# Wiener bounds of a porous dielectric and their response to change

## Statement

A two-phase dielectric fills a right cylinder of cross-section $A$ and height $d$ between two plates. The plate at $z=0$ has potential $V>0$, the plate at $z=d$ has potential 0, and no flux leaves through the side walls. The field is static, each phase is linear, isotropic and uniform, and there is no free charge between the plates. All permittivities are relative. The pores have volume fraction $p$ and permittivity $k_p$, the skeleton has fraction $1-p$ and permittivity $k_m$. With plate charge $Q$, the effective permittivity along $z$ is

$$k_{\rm eff}=\frac{Qd}{\varepsilon_0AV}.$$

For every arrangement of the two phases,

$$L\le k_{\rm eff}\le U,\qquad \frac1L=\frac{p}{k_p}+\frac{1-p}{k_m},\qquad U=p\,k_p+(1-p)\,k_m .$$

The value $L$ is reached by layers whose planes are normal to the field (series film), the value $U$ by layers whose planes contain the field direction (parallel film). Empty pores have $k_p=1$.

## Question

A model of porous SiO₂ has porosity 0.5, empty pores and an assumed skeleton permittivity of 4.0. Its bounds are $L$ = 1.60 and $U$ = 2.50. How do the series film and the parallel film respond to each of these changes, made one at a time from this starting point?

- **A.** The porosity rises to 0.6.
- **B.** The skeleton permittivity falls to an assumed 3.0.
- **C.** The pores are filled with a medium of assumed permittivity 2.0.
- **D.** The field is turned from normal to parallel to the layers.

## Prediction by reasoning

Let $f_i$ be the volume fraction of phase $i$. In the series film, phase $i$ takes the share $v_i=f_iL/k_i$ of the voltage. In the parallel film it holds the share $q_i=f_ik_i/U$ of the charge. These shares set the response to a change of $k_i$:

$$\frac{\partial L}{\partial k_i}=\frac{v_i^2}{f_i},\qquad \frac{\partial\ln L}{\partial\ln k_i}=v_i,\qquad \frac{\partial\ln U}{\partial\ln k_i}=q_i .$$

At the starting point the shares are:

| Phase | Voltage share, series | Charge share, parallel |
|---|---|---|
| pores | 0.800 | 0.200 |
| skeleton | 0.200 | 0.800 |

**A.** Pore volume replaces skeleton of higher permittivity, so both films fall. With empty pores the slopes are $\partial U/\partial p=-(k_m-1)$ and $\partial L/\partial p=-(k_m-1)L^2/k_m$. Since $L^2<k_m$ here, the series film has the smaller slope. That slope shrinks further as $L$ falls, so the linear estimate overstates the drop.

**B.** Both films fall. The skeleton's charge share in the parallel film exceeds its voltage share in the series film, so the parallel film responds more strongly. In the series film $v_m$ grows as $k_m$ falls, so the linear estimate understates the drop.

**C.** Both films rise, and the order is reversed: the pores take most of the voltage in the series film, which therefore responds more strongly. Their share $v_p$ shrinks as they are filled, so the linear estimate overstates the rise.

**D.** The permittivity moves from $L$ to $U$ and therefore rises. In units of the mean field $V/d$, the field in the pores drops from $L$ to 1, and that in the skeleton grows from $L/k_m$ to 1. The pores contribute $p(1-L)$ = −0.300 to the change, the skeleton $(1-p)(k_m-L)$ = 1.20. The skeleton's gain outweighs the pores' loss.

## Calculation

$U$ is linear in each of $p$, $k_m$ and $k_p$ taken singly, so its linear estimate is the full change. For $L$, with a prime marking the value after the change,

$$L'-L=-LL'\left(\frac1{L'}-\frac1L\right).$$

For change A the bracket is $(1-1/k_m)(p'-p)$, for B it is $(1-p)(1/k_m'-1/k_m)$, and for C it is $p(1/k_p'-1)$. The results are:

| Change | Series: linear estimate | Series: full change | New $L$ | Parallel: full change | New $U$ |
|---|---|---|---|---|---|
| A | −0.192 | −0.171 | 1.43 | −0.300 | 2.20 |
| B | −0.0800 | −0.100 | 1.50 | −0.500 | 2 |
| C | 1.28 | 1.07 | 2.67 | 0.500 | 3 |

For change D with empty pores,

$$U-L=\frac{p(1-p)(k_m-1)^2}{1+p(k_m-1)},$$

which gives a rise of 0.900, the sum of the two contributions above.

**If the arrangement is unknown.** In change A the old interval runs from 1.60 to 2.50 and the new one from 1.43 to 2.20. They overlap, so the porosities alone do not fix the sign of the change in $k_{\rm eff}$: a series film replaced by a parallel film of the higher porosity has a higher permittivity than before. A decrease is assured for every pair of arrangements when the new upper bound lies below the old lower bound, that is, when

$$p'>\frac{k_m-L}{k_m-1}.$$

For this model the threshold is a porosity of 0.800.

How far must the porosity rise before a decrease is certain for every pair of arrangements? The new bounds are plotted against $p'$ for empty pores and a skeleton permittivity of 4.0, with the old lower bound at the starting porosity of 0.5 as a horizontal line. The new upper bound crosses this line at $p'$ = 0.800, and only to the right of the crossing does the whole new interval lie below the old one.

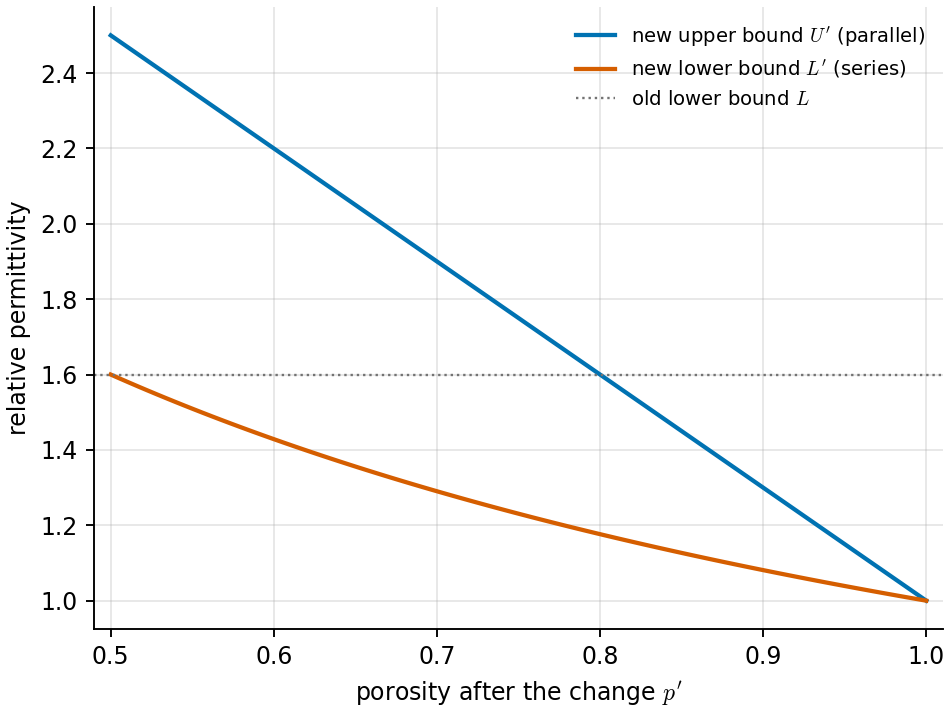

## Proof of the bounds

Let angle brackets denote the volume average and let $E_0=V/d$. Three relations hold for any arrangement.

1. Along each line parallel to $z$ the integral of $E_z$ is $V$, so $\langle E_z\rangle=E_0$.
2. Without interior charge or side flux, the same flux $Q$ crosses every section. Hence $\langle D_z\rangle=Q/A=\varepsilon_0k_{\rm eff}E_0$.
3. With $\mathbf E=-\nabla\phi$ and $\nabla\cdot\mathbf D=0$, the divergence theorem gives
$$\int\mathbf D\cdot\mathbf E\,dV_{\rm vol}=-\oint\phi\,\mathbf D\cdot d\mathbf S=VQ .$$
Division by $\varepsilon_0Ad$ yields $\langle kE^2\rangle=k_{\rm eff}E_0^2$.

**Lower bound.** Write $E_z=k^{-1/2}\,(k^{1/2}E_z)$. The Cauchy–Schwarz inequality and $E_z^2\le E^2$ give

$$E_0^2=\langle E_z\rangle^2\le\langle1/k\rangle\langle kE_z^2\rangle\le\langle1/k\rangle\,k_{\rm eff}E_0^2 ,$$

so $k_{\rm eff}\ge1/\langle1/k\rangle=L$.

**Upper bound.** Write $kE_z=k^{1/2}\,(k^{1/2}E_z)$. In the same way,

$$k_{\rm eff}^2E_0^2=\langle kE_z\rangle^2\le\langle k\rangle\langle kE_z^2\rangle\le\langle k\rangle\,k_{\rm eff}E_0^2 ,$$

so $k_{\rm eff}\le\langle k\rangle=U$.

**Equality.** For layers normal to $z$, the field $E_z=E_0L/k$ without transverse part has uniform $\mathbf D$ and the required voltage. It solves the problem and gives $k_{\rm eff}=L$. For interfaces parallel to $z$, the uniform field $E_z=E_0$ has continuous tangential $\mathbf E$ and no normal $\mathbf D$ at the interfaces. It solves the problem and gives $k_{\rm eff}=U$.

## Proof of the response rules

In the series film the field in phase $i$ is $E_0L/k_i$ over a fraction $f_i$ of the height, which gives $v_i=f_iL/k_i$. Differentiating $1/L=\sum_if_i/k_i$ gives

$$\frac{\partial L}{\partial k_i}=\frac{f_iL^2}{k_i^2}=\frac{v_i^2}{f_i},$$

and multiplication by $k_i/L$ gives the logarithmic slope $v_i$. In the parallel film the charge under phase $i$ is proportional to $f_ik_i$, which gives $q_i=f_ik_i/U$. Since $\partial U/\partial k_i=f_i$, the logarithmic slope of $U$ is $q_i$.

With empty pores, $v_m=(1-p)/(pk_m+1-p)$ grows as $k_m$ falls. With filled pores, $v_p=p/[p+(1-p)k_p/k_m]$ shrinks as $k_p$ rises. These two trends fix the direction in which the linear estimates for B and C err.